# Choosing a k-mesh for a lattice Chern number

Take a two-band lattice model, $H=\mathbf d\cdot\boldsymbol\sigma$ with $\mathbf d=(\sin k_x,\ \sin k_y,\ m+\cos k_x+\cos k_y)$, energies in units of the hopping and the lower band filled. For the masses used here its Chern number is exactly 1. The lattice method computes it from the phases of state overlaps around each cell (plaquette) of an $N\times N$ mesh. It always returns an integer, so the choice of $N$ must rest on something else.

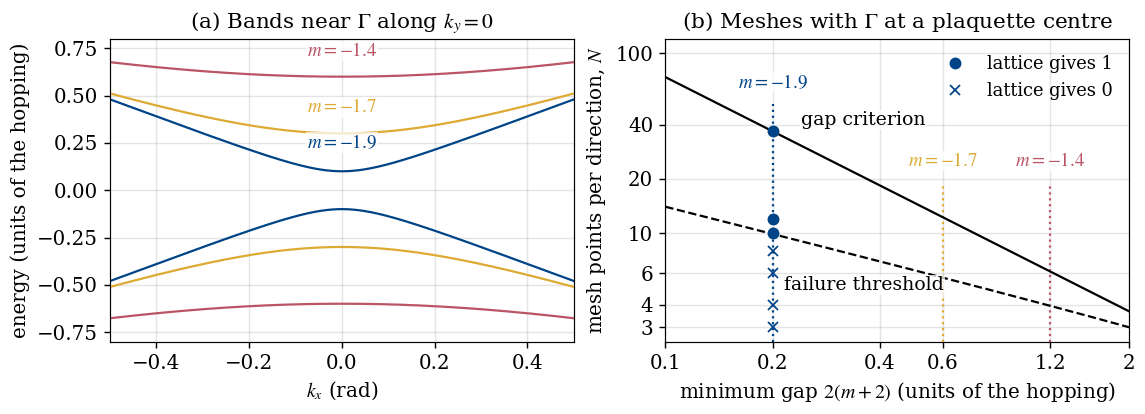

**1. The gap.** The energies are $\pm|\mathbf d|$. At $\Gamma$ only $d_z=m+2$ survives, giving the gap $g=2(m+2)$. Nearby, along the cut in (a),
$$E^2\approx(g/2)^2+(1-g/2)\,k_x^2 .$$
The blue bands therefore bend sharply, while the red ones are nearly flat. Even there the state changes with $k_x$, because $\mathbf d$ turns while its length hardly grows.

**2. The dashed line.** The Chern number counts how often the direction of $\mathbf d$ covers the sphere. Only a pocket around $\Gamma$ has $d_z>0$ and supplies the northern hemisphere. With $\Gamma$ at a plaquette centre, the nearest samples are at $(\pm\pi/N,\pm\pi/N)$, where
$$d_z\approx g/2-(\pi/N)^2 .$$
If this is negative, every sample points south. The method in effect joins neighbouring samples by shortest arcs, which also stay south, and the count is 0. The threshold is $N\approx\pi\sqrt{2/g}$, a slope of $-1/2$ on these logarithmic axes. Follow the blue crosses upward: the answer stays unchanged under repeated refinement, and it is wrong.

**3. The solid line.** A guarantee for any mesh offset must limit how far the state turns between neighbouring points. Perturbation theory divides the matrix element of $\partial H/\partial k$, at most 1 here, by the gap, so the state turns at a rate of at most $1/g$. A turn below 0.854 rad per mesh spacing $2\pi/N$ is enough to exclude a miscounted phase of $2\pi$. Hence
$$N>\frac{2\pi}{0.854\,g},$$
with slope $-1$. This condition is sufficient, not necessary: blue dots already appear well below the line.

**4. Choosing $N$.** Suppose you need a guaranteed integer wherever the mesh happens to sit.

- **One mass.** Go up its dotted line, extended if necessary, to the solid line and take the next integer. For $m=-1.7$ the crossing lies just above 12, so use 13.
- **One mesh for all three masses.** The smallest gap decides, so use the topmost blue dot. This mesh has about eight times as many k-points as the $13\times13$ one.
- **A scan towards the transition at $m=-2$.** Each halving of the gap doubles the guaranteed $N$ and quadruples the number of diagonalizations. Choosing the mesh separately for each mass keeps the expensive ones to the small gaps.